Dear colleague,

Acid made at a positive pad and alkali made at a negative pad drift towards each other through the water film between them. The six problems below find where and when their fronts meet, and the last one applies the result to your lead-tin pads in a nitrate film.

**Conventions.** The gap runs from the anode edge at $x=0$ to the cathode edge at $x=L$, and the field $E$ points towards $+x$. $V$ is the potential drop in the film between these edges, without the drops at the metal surfaces. The mobilities $u_H$, $u_{OH}$, $u_M$ and $u_N$ of proton, hydroxide, salt cation and nitrate are positive, so an ion's drift speed is its mobility times $E$. The concentrations of proton and hydroxide are $h$ and $o$.

**Premises.** The film over each pad is a reservoir of fixed composition. From $t=0$ the anode reservoir supplies $h=a$ and the cathode reservoir supplies $o=b$, while the gap starts neutral. The salt has concentration $c$, and nothing in the gap except water binds protons or hydroxide. The model holds no lead or tin ions in the gap.

## Problem 1. Why is the field uniform?

Let migration carry the current, and let $u_H\ge u_{OH}$. The salt departs from $c$ just enough to keep the film neutral, by a gain of one salt ion, a loss of the other, or a mixture of the two. Bound the departure of $E$ from $V/L$.

**Solution.** Write $w=h-o$ and $u_s=u_M+u_N$. Neutrality requires the nitrate excess minus the cation excess to equal $w$. With a fraction $\theta$ between 0 and 1, the nitrate changes by $\theta w$ and the cation by $-(1-\theta)w$. With $F$ the Faraday constant, the conductivity is

$$\kappa=F\left[c\,u_s+u_Hh+u_{OH}o+w\,(\theta u_N-(1-\theta)u_M)\right].$$

The proton and hydroxide terms add at most $u_H(h+o)$. The last term has a magnitude of at most $u_s(h+o)$, because $|w|\le h+o$. If $m$ is the largest value of $h+o$ in the gap, $\kappa$ therefore differs from $Fcu_s$ by a relative amount of at most

$$\varepsilon=\frac{m\,(u_H+u_s)}{c\,u_s}.$$

The current density $i=\kappa E$ is the same at every $x$, and the mean of $E$ over the gap is $V/L$. For $\varepsilon<1$ it follows that

$$\frac{1-\varepsilon}{1+\varepsilon}\le\frac{E}{V/L}\le\frac{1+\varepsilon}{1-\varepsilon}.$$

Excess salt means $m/c\to0$. Then $\varepsilon\to0$ and $E\to V/L$, which is the field used from here on.

## Problem 2. When does migration outrun diffusion?

An ion of unit charge and mobility $u$ starts at $x=0$ in an unbounded film with uniform field. Compare its random spread with its drift, leaving neutralisation aside.

**Solution.** The probability density $P$ of its position obeys

$$\frac{\partial P}{\partial t}=D\frac{\partial^2P}{\partial x^2}-uE\frac{\partial P}{\partial x},$$

and the solution that starts at a point is

$$P=\frac{1}{\sqrt{4\pi Dt}}\exp\left[-\frac{(x-uEt)^2}{4Dt}\right].$$

Its mean is $d=uEt$ and its variance is $\sigma^2=2Dt$. For a dilute ion the Einstein relation gives $D=uk_BT/e$, so that

$$\frac{\sigma}{d}=\sqrt{\frac{2k_BT}{e\,Ed}}.$$

The mobility has cancelled. Migration dominates when the potential drop $Ed$ that the ion has crossed is large compared with $2k_BT/e$. The same ratio holds for hydroxide, with $d$ measured from the cathode. The next three problems take this limit and leave diffusion out.

## Problem 3. How fast does each front move?

Water keeps $ho=k^2$ at every point, where $k$ is the concentration of each ion in the neutral film. Find the speeds of the acid and alkaline fronts for $a>k$ and $b>k$.

**Solution.** Neutralisation removes one proton and one hydroxide together, so $w=h-o$ is conserved. Protons carry $w$ towards $+x$. Hydroxide carries negative $w$ towards $-x$, which also counts as a positive flux. The flux of $w$ is therefore

$$J=E\,(u_Hh+u_{OH}o).$$

First check that a step in $w$ stays a step. With $h+o=\sqrt{w^2+4k^2}$, a level of given $w$ moves at

$$\frac{dJ}{dw}=E\,\frac{u_Hh-u_{OH}o}{h+o},\qquad \frac{d^2J}{dw^2}=\frac{2E\,(u_H+u_{OH})\,k^2}{(h+o)^3}>0.$$

Levels of higher $w$ thus move faster towards $+x$. Since $w$ falls towards the cathode across both fronts, the levels behind catch up with those ahead, and the steps stay sharp.

Now balance $w$ across the acid front. Behind it $w=a-k^2/a$, and ahead of it $w=0$. When the front advances by $v_a\,dt$, the flux difference fills the newly acid strip:

$$v_a\left(a-\frac{k^2}{a}\right)=E\left[u_Ha+u_{OH}\frac{k^2}{a}-(u_H+u_{OH})k\right].$$

Set $r=k/a$. The right side is $Ea(1-r)(u_H-ru_{OH})$ and the bracket on the left is $a(1-r)(1+r)$, so

$$v_a=E\,\frac{u_H-r\,u_{OH}}{1+r}.$$

Exchanging the two ions gives the alkaline front, which moves towards the anode. With $q=k/b$ its speed is

$$v_b=E\,\frac{u_{OH}-q\,u_H}{1+q}.$$

Both fronts advance if $r<u_{OH}/u_H$ and $q<u_{OH}/u_H$, given $u_H\ge u_{OH}$. For $r,q\to0$ the speeds become $u_HE$ and $u_{OH}E$, and the strengths $a$ and $b$ drop out.

## Problem 4. Where and when do the fronts meet?

Find the meeting point $x_m$ and the meeting time $t_m$ for $r,q\to0$. Then find the correction from water when $r=q$.

**Solution.** The acid front is at $x=u_HEt$ and the alkaline front at $x=L-u_{OH}Et$. Setting the two equal, with $E=V/L$, gives

$$\boxed{t_m=\frac{L^2}{(u_H+u_{OH})V},\qquad x_m=L\,\frac{u_H}{u_H+u_{OH}}}$$

with $x_m$ measured from the anode. The faster ion covers the larger part of the gap, so for $u_H>u_{OH}$ the fronts meet nearer the cathode. The voltage sets the time and leaves the place unchanged.

For $r=q$ the speeds of Problem 3 add up to

$$v_a+v_b=E\,(u_H+u_{OH})\,\frac{1-r}{1+r}.$$

The corrected time $t_m'=L/(v_a+v_b)$ and place $x_m'=v_at_m'$ are then

$$t_m'=t_m\,\frac{1+r}{1-r},\qquad x_m'=x_m+L\,\frac{r}{1-r}\,\frac{u_H-u_{OH}}{u_H+u_{OH}}.$$

Water delays the meeting and, for $u_H>u_{OH}$, shifts it towards the cathode.

## Problem 5. Does the boundary stay where the fronts met?

After the meeting, acid of strength $a$ touches alkali of strength $b$. Find the speed of the boundary between them for $k\to0$.

**Solution.** On the acid side $w=a$ and $J=Eu_Ha$. On the alkaline side $w=-b$ and $J=Eu_{OH}b$. The balance of Problem 3 now reads $v\,(a+b)=E\,(u_Ha-u_{OH}b)$, so

$$v=E\,\frac{u_Ha-u_{OH}b}{a+b}.$$

The boundary rests at $x_m$ if $u_Ha=u_{OH}b$, that is, if the migration fluxes of protons and hydroxide on the two sides are equal in size. If $u_Ha$ is larger, it moves on towards the cathode. If $u_{OH}b$ is larger, it turns back towards the anode. The meeting point follows from the mobilities alone, whereas the later path also depends on the strengths.

## Problem 6. Lead-tin pads in a nitrate film

The pads are 300 µm apart, and the full 3 V is taken to fall across the film. Find the place and time of the meeting, test the premises, and follow the boundary afterwards.

**Solution.** The following parameters are all assumed, so the results belong to this model film.

| Assumed parameter | Value |
|---|---|
| $u_H$ | 3.5 × 10⁻³ cm²/(V s) |
| $u_{OH}$ | 2 × 10⁻³ cm²/(V s) |
| $u_s=u_M+u_N$ | 1.4 × 10⁻³ cm²/(V s) |
| salt concentration $c$ | 100 mol/m³ |
| acid strength $a$ | 0.1 mol/m³ |
| alkali strength $b$ | 0.1 mol/m³ |
| neutral concentration $k$ | 10⁻⁴ mol/m³ |
| temperature $T$ | 300 K |

*Meeting.* The field is $V/L=$ 100 V/cm. The boxed result of Problem 4 gives

- $x_m=$ 191 µm from the anode, which is 109 µm from the cathode;
- $t_m=$ 54.5 ms after the reservoirs begin to feed the gap.

*Field.* The largest $h+o$ is $m=a+k^2/a$, since $a=b$. Problem 1 then gives $\varepsilon=$ 0.35 %, so the uniform field is consistent with the assumed concentrations.

*Diffusion.* By Problem 2 the spread at $t_m$ is 31 µm for protons and 24 µm for hydroxide. Each is less than a quarter of the distance that the ion has drifted. Migration therefore leads.

*Water.* Here $r=q=$ 0.00100. The correction of Problem 4 moves the meeting point by 0.082 µm and delays it by 0.11 ms. Both shifts are less than one hundredth of the values they correct.

*Afterwards.* With $a=b$ and $u_H>u_{OH}$, the product $u_Ha$ exceeds $u_{OH}b$. The boundary moves on towards the cathode at 0.750 µm/ms and reaches the cathode edge 145 ms after the meeting. To hold it at $x_m$, the cathode reservoir would have to supply $b=au_H/u_{OH}=$ 0.175 mol/m³.

Time $t$ runs along the horizontal axis of the figure, which shows the positions of both fronts for $k\to0$, with $L=$ 300 µm, $V=$ 3 V, $a=b=$ 0.1 mol/m³ and the mobilities of the table held fixed. The fronts meet at $t_m$ and $x_m$, nearer the cathode. From there the two curves coincide as the boundary, which moves on towards the cathode more slowly than the acid front did before the meeting.

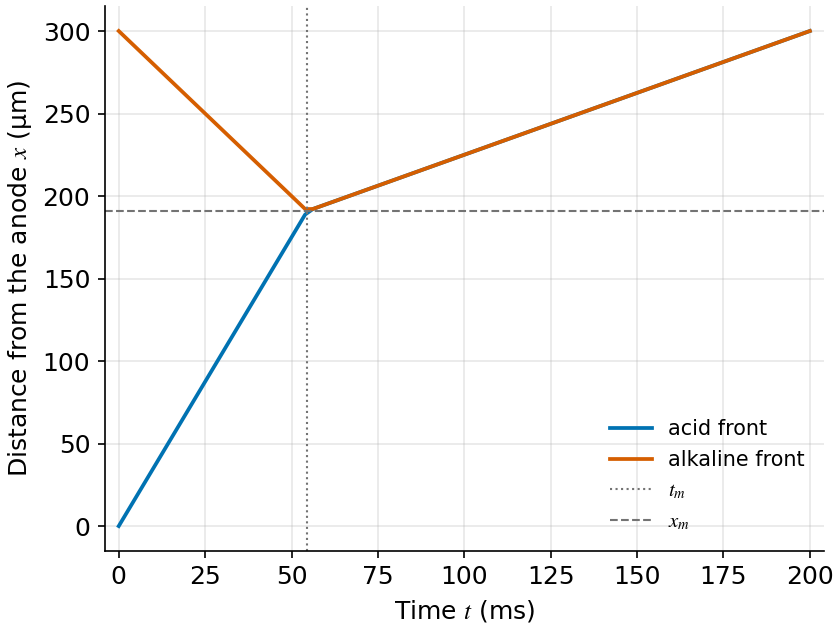

*Voltage.* If the metal surfaces take up half of the applied voltage, $V$ in the film halves and $t_m$ doubles to 109 ms. The meeting point stays at 191 µm. A reading of the place thus tests the mobility ratio $u_H/u_{OH}$, and a reading of the time then tests the product $(u_H+u_{OH})V$.